# Appendix: Limits and scaling of weight compression in a NAND string

## A.1 Model and dimensionless groups

A planar NAND string is a chain of $N$ cells between a grounded source line and a bit line at potential $V\ge 0$. One selected cell, with its gate at the read voltage, stores the weight. The other $n=N-1$ cells have their gates at the pass voltage. Of these, $m$ lie on the source side of the selected cell, so that $f=m/n$ runs from 0 at the source end to 1 at the bit-line end. Select transistors, contacts and the regions between cells are taken to have no resistance.

Each cell is modelled as a gradual-channel transistor with constant electron mobility, no body effect, no current below threshold and a threshold independent of its neighbours. Let $p_i$ be the overdrive of cell $i$, its gate voltage minus its threshold. The mobile charge at channel potential $\phi$ is proportional to $p_i-\phi$, so the steady current between the node potentials $V_{i-1}$ and $V_i$ is

$$I=k\int_{V_{i-1}}^{V_i}(p_i-\phi)\,d\phi=\frac k2\left[(p_i-V_{i-1})^2-(p_i-V_i)^2\right].\tag{1}$$

The gain factor $k$, common to all cells, is the product of mobility, gate capacitance per area and width-to-length ratio. For $V_i>p_i$ the cell is pinched off and the second square is dropped.

The thresholds lie in a window of half-width $h$, and the read voltage sits at its upper edge. The overdrive $u$ of the selected cell therefore lies between 0 and $2h$. With $p$ the pass voltage minus the window centre, the pass cells have $p_i=p(1+\eta s_i)$, where $\eta=h/p<1$ and $-1\le s_i\le1$. The set of $s_i$ is the background pattern, and $s_i=0$ defines the reference background.

The six quantities $I,V,k,u,p,h$ involve two independent units, volt and ampere, and so form four dimensionless groups. For given $n$, $m$ and pattern,

$$\frac{I}{kuV}=\Phi\!\left(x,\eta,\frac Vu\right),\qquad x=\frac{nu}{p}.$$

The gain factor is absent from the arguments: it scales all currents together and changes no relative error.

The numbers below belong to a model string of $N=$ 64 cells with assumed parameters: $k=$ 20 µA/V², a window from 0 to 2 V and a pass voltage of 8 V. These give $p=$ 7 V and $\eta=$ 0.143.

## A.2 Compression at small bias

As $V\to0$, Eq. (1) makes each cell a resistor $1/(kp_i)$. The selected cell has conductance $G=ku$, and the pass cells add up to $R_s=\sum_i 1/(kp_i)$. The effective weight, defined as the limit of $I/V$, obeys $1/G_e=1/G+R_s$, or

$$G_e=\frac{G}{1+GR_s}.\tag{2}$$

It is independent of the position of the selected cell and of the order of the pass cells. From here on $R_s$ denotes the reference value $n/(kp)$. Then $x=GR_s$, and the fraction of the bias lost across the pass cells is

$$y=G_eR_s=\frac{x}{1+x}.$$

Geometric series give the two regimes:

$$G_e=G\,(1-x+x^2-\dots)\quad(x<1),\qquad G_e=\frac1{R_s}\left(1-\frac1x+\frac1{x^2}-\dots\right)\quad(x>1).$$

Small weights follow the cell conductance, with a relative deficit $x$ at leading order. Large weights crowd below the ceiling $1/R_s$. The asymptotes cross at $x=1$, that is at $u=p/n$, where $G_e$ is half of either. The logarithmic sensitivities

$$\frac{\partial\ln G_e}{\partial\ln G}=\frac1{1+x},\qquad\frac{\partial\ln G_e}{\partial\ln R_s}=-\frac{x}{1+x}\tag{3}$$

have magnitudes that sum to one. Whatever control the selected cell loses passes to the background, and the shares are equal at the crossover.

The compression $1-G_e/G$ equals $y$, so it stays below a tolerance $\varepsilon$ for $x<\varepsilon/(1-\varepsilon)$. For the reference background it can be undone by programming $G=G_e/(1-G_eR_s)$. The window limits this to $x\le x_{\max}=2n\eta$, and hence to $y\le y_{\max}=2n\eta/(1+2n\eta)$.

The model string has $R_s=$ 450 kΩ and a ceiling of 2.22 µS. The crossover overdrive is 111 mV, which is 5.56 % of the window. The compression reaches 10 % already at $u=$ 12.3 mV. At the largest overdrive, $x_{\max}=$ 18 and $y_{\max}=$ 0.947.

The plot below shows $G_e$ from Eq. (2) against the overdrive on logarithmic axes, for the model string of 64 cells with the reference background. The weight follows the cell conductance $G=ku$ at small $u$ and is half of either asymptote where the two cross, at $u=$ 111 mV. Over the rest of the window it flattens toward the ceiling $1/R_s$, reaching only 2.11 µS when the cell alone has 40 µS.

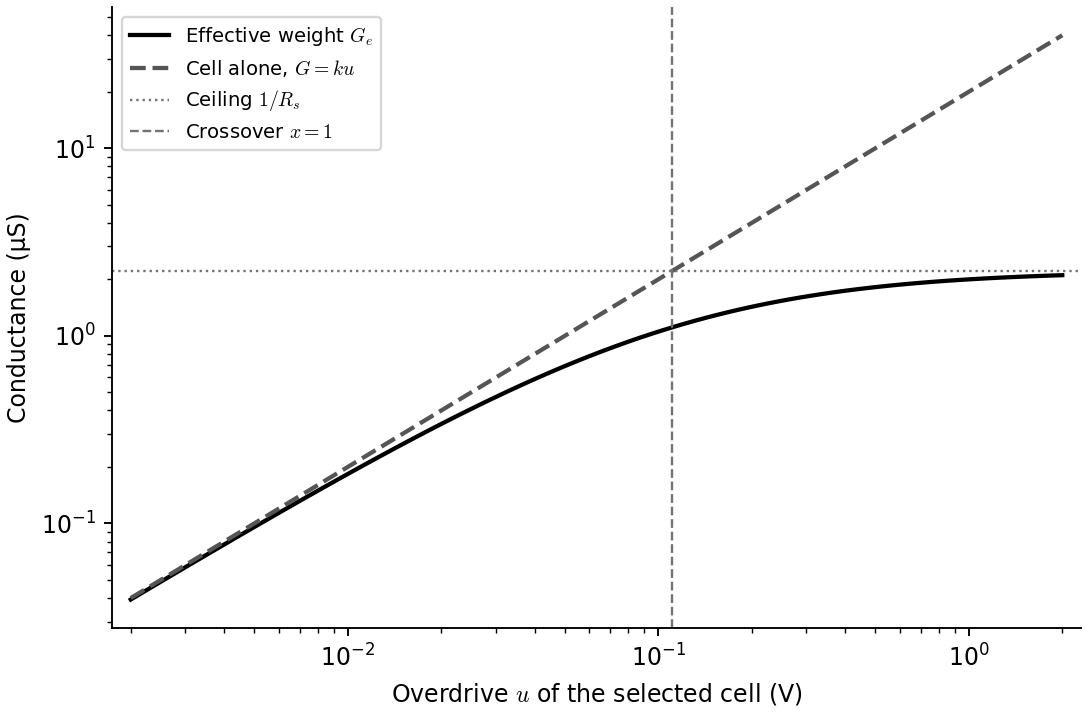

## A.3 Change of the background

Let the background change the series resistance by $\Delta R_s=\delta\,R_s$ at fixed $G$. The new weight obeys $1/G_e'=1/G_e+\Delta R_s$, so that

$$\frac{G_e'-G_e}{G_e}=-\frac{G_e\Delta R_s}{1+G_e\Delta R_s}=-\frac{y\delta}{1+y\delta}.\tag{4}$$

For $|y\delta|<1$ this expands as $-y\delta+(y\delta)^2-\dots$, whose first term is the differential law

$$\frac{dG_e}{G_e}=-G_e\,dR_s.$$

The first-order relative error is thus $-x\delta$ for small $x$ and tends to $-\delta$ for large $x$. Because it depends on the weight, a common gain correction cannot remove it from all weights at once. For $y\delta>1$ the expansion is instead $G_e'=(1/\Delta R_s)[1-1/(y\delta)+\dots]$. The crossover, $\Delta R_s=1/G_e$, lies where the added resistance equals that of the whole string.

A pattern determines $\delta$ through

$$1+\delta=\frac1n\sum_i\frac1{1+\eta s_i}.$$

The extremes occur with all pass cells at the highest or at the lowest threshold:

$$\delta_+=\frac{\eta}{1-\eta},\qquad\delta_-=-\frac{\eta}{1+\eta}.$$

For a narrow window, $\delta_\pm=\pm\eta+\eta^2+\dots$. As $\eta\to1$, $\delta_-$ tends to $-1/2$, while $\delta_+$ diverges because the pass cells approach threshold. The value $\delta_+=1$ is reached at $\eta=1/2$. The model has $\delta_+=$ 16.7 % and $\delta_-=$ −12.5 %, so $|y\delta|<1$ for all its weights and patterns.

For a random background, take the $s_i$ independent and uniform on $[-1,1]$. Integration gives $\operatorname{artanh}(\eta)/\eta$ for the mean of $1/(1+\eta s)$ and $1/(1-\eta^2)$ for its mean square. The mean and standard deviation of $\delta$ are therefore

$$\bar\delta=\frac{\operatorname{artanh}\eta}{\eta}-1=\frac{\eta^2}3+\frac{\eta^4}5+\dots,\qquad\sigma_\delta=\frac{\sigma_1}{\sqrt n},$$

where the variance contributed by a single cell is

$$\sigma_1^2=\frac1{1-\eta^2}-\left(\frac{\operatorname{artanh}\eta}{\eta}\right)^2=\frac{\eta^2}3+\frac{22}{45}\eta^4+\dots$$

In the opposite limit, $\eta\to1$, the leading behaviour is $1+\bar\delta\simeq\frac12\ln[2/(1-\eta)]$ and $\sigma_1^2\simeq1/[2(1-\eta)]$. For the model, $\bar\delta=$ 0.689 % and $\sigma_\delta=$ 1.05 %.

## A.4 String length and number of levels

At fixed $u$, $p$ and $\eta$, the ceiling and the crossover overdrive fall as $1/n$, while $\delta_\pm$ and $\bar\delta$ are independent of $n$. The scatter $\sigma_\delta$ drops below the mean shift at $n=\sigma_1^2/\bar\delta^2$, which is $3/\eta^2$ at leading order. For the model this length is 148 pass cells, so its string lies on the side where scatter is the larger.

To first order in $\delta$, the relative scatter of the weight is

$$y\sigma_\delta=\sigma_1\,\frac up\,\frac{\sqrt n}{1+nu/p}.$$

It behaves as $\sigma_1(u/p)\sqrt n\,(1-x+\dots)$ in short strings and as $(\sigma_1/\sqrt n)(1-1/x+\dots)$ in long ones. Its logarithmic derivative with respect to $n$ is $(1-x)/[2(1+x)]$, so the maximum falls at the compression crossover $x=1$.

The extreme patterns limit how many weights, equally spaced over the whole range, can be told apart. Take $M\ge3$ levels equally spaced in the reference background, $y_l=l\,y_{\max}/(M-1)$ with $l=0,\dots,M-1$. The zero level carries no current. Every other level has a string resistance, in units of $R_s$, between $1/y_l+\delta_-$ and $1/y_l+\delta_+$. These intervals share the width $2\eta/(1-\eta^2)$. Their spacing is smallest for the top two levels, where it is $1/[(M-2)y_{\max}]$. The levels remain disjoint over all backgrounds if

$$M-2<\frac{1-\eta^2}{2\eta\,y_{\max}}=\frac{1-\eta^2}{2\eta}\left(1+\frac1{2n\eta}\right).\tag{5}$$

For $2n\eta\ll1$ the bound is $(1+2n\eta+\dots)/(4n\eta^2)$, since narrowing the window reduces both the background variation and the sensitivity to it. For $1/(2n)\ll\eta\ll1$ it is $1/(2\eta)$, with relative corrections $1/(2n\eta)$ and $-\eta^2$. The crossover is at $x_{\max}=1$.

The model window admits 5 such equally spaced levels. To hold 16 equally spaced levels at the same $p$, with the read voltage following the upper edge, the full window must be narrower than 0.593 V.

## A.5 Balance against programming error

Let the selected threshold have a random error of standard deviation $\sigma_T$, independent of the random background. It changes $G$ by the relative amount $\sigma_T/u=n\sigma_T/(px)$. By Eq. (3), to first order in both errors, the relative standard deviation of the weight is

$$E=\frac{\sigma_\delta}{1+x}\sqrt{\frac{\rho^2}{x^2}+x^2},\qquad\rho=\frac{n\sigma_T}{p\,\sigma_\delta}.$$

Programming error dominates for $x<\sqrt\rho$ and the background for $x>\sqrt\rho$. Setting $dE/dx=0$ gives

$$x^4=\rho^2(1+2x).\tag{6}$$

By Descartes' rule of signs there is one positive root. It is a minimum, because $E$ diverges as $x\to0$ and approaches $\sigma_\delta$ from below as $x\to\infty$. One iteration about each dominant balance yields

$$x_{\rm opt}=\sqrt\rho+\frac\rho2+\dots\quad(\rho\ll1),\qquad x_{\rm opt}=(2\rho^2)^{1/3}+\frac16+\dots\quad(\rho\gg1).$$

The two balances exchange roles at $x_{\rm opt}=1/2$. An assumed $\sigma_T=$ 10 mV gives $\rho=$ 8.53 and $x_{\rm opt}=$ 5.42, against 5.43 from the large-$\rho$ form. The corresponding overdrive is 0.602 V and the error is $E=$ 0.927 %. The weight with the smallest relative scatter in the model thus lies in the compressed regime.

## A.6 Finite bias

Take the reference background and $u<p$, and let $V_s$ and $V_d$ be the source and drain potentials of the selected cell. With no cell pinched off, divide Eq. (1) by $kp_i$ and sum over the string. The sum telescopes to

$$\frac I{G_e}=V-\frac{V^2}{2p}-\frac12\left(\frac1u-\frac1p\right)(V_d^2-V_s^2).$$

To first order in $V$ the string is a resistive divider, with $V_s=fxV/(1+x)$ and $V_d=(1+fx)V/(1+x)$. Inserting these gives

$$I=G_eV\left[1-\frac V{V_*}+O(V^2)\right],\qquad\frac1{V_*}=\frac1{2p}\left[1+\left(\frac nx-1\right)\frac{1+2fx}{(1+x)^2}\right].\tag{7}$$

The leading relative correction to Eq. (2) is therefore $-V/V_*$. Its magnitude grows with $f$, because the drop across the source-side cells reduces the local overdrive of the selected cell.

For small $x$, $V_*=2u\,[1+2(1-f)x+\dots]$, and the selected cell sets the bias scale. As $x\to n$ the string becomes uniform and $V_*\to2p$. For $1\ll x\ll n$, the second term in the bracket of $1/V_*$ is approximately $n/x^3$ at $f=0$ and $2n/x^2$ at $f=1$. The pass cells consequently take over the nonlinearity near $x=n^{1/3}$ at the source end and near $x=\sqrt{2n}$ at the bit-line end. For the model these estimates are 3.98 and 11.2; equating the two terms of the bracket without approximation gives 3.27 and 9.60.

For $u=$ 0.5 V, $f=1$ and $V=$ 20 mV, Eq. (7) predicts a current deficit of 0.757 %. Solving Eq. (1) for the whole string gives 0.773 %.

At large bias the selected cell pinches off when $V_d=u$. Its current is then $I_{\rm sat}=kw^2/2$, with $w=u-V_s$. Summing Eq. (1) over the source-side cells gives $mw^2=p^2-(p-u+w)^2$, whose positive root is

$$w=\frac{\sqrt{p^2+mu(2p-u)}-(p-u)}{m+1}.$$

The sum over the drain-side cells fixes the onset of saturation,

$$V_{\rm sat}=p-\sqrt{(p-u)^2-(n-m)w^2},$$

provided the radicand is positive, so that those cells have not pinched off first. Expansion for small $x$ gives

$$I_{\rm sat}=\frac{ku^2}{2}(1-fx+\dots),\qquad V_{\rm sat}=u\left[1+\frac{(1-f)x}{2}+\dots\right].$$

In saturation the leading compression is $fx$ in place of $x$: the source-side cells reduce the current, and the drain-side cells delay the onset. For $u=$ 0.5 V, a cell at the source end saturates at 1.85 V with 2.50 µA. At the bit-line end it saturates at $V=u$ with 0.570 µA, although both positions have the same small-bias weight.

## A.7 Values across the window

The table evaluates Eqs. (2), (4) and (7) for the model string. The loss is the relative fall of the weight from the reference background to the pattern $\delta_+$, and the scatter is $y\sigma_\delta$.

| $u$ (V) | $x$ | $G$ (µS) | $G_e$ (µS) | Loss (%) | Scatter (%) | $V_*$, $f=0$ (V) | $V_*$, $f=1$ (V) |
|---|---|---|---|---|---|---|---|
| 0.02 | 0.180 | 0.400 | 0.339 | 2.48 | 0.161 | 0.0556 | 0.0410 |
| 0.1 | 0.900 | 2 | 1.05 | 7.32 | 0.500 | 0.696 | 0.257 |
| 0.5 | 4.50 | 10 | 1.82 | 12 | 0.863 | 9.79 | 2.64 |
| 2 | 18 | 40 | 2.11 | 13.6 | 0.999 | 13.9 | 11.1 |

From the first row to the last, $G$ rises by a factor of 100 and $G_e$ by a factor of 6.21. The background scatter rises by the same factor as $G_e$, since both are proportional to $y$. Among these weights, the largest sets the tolerance to background changes and the smallest sets the admissible bias.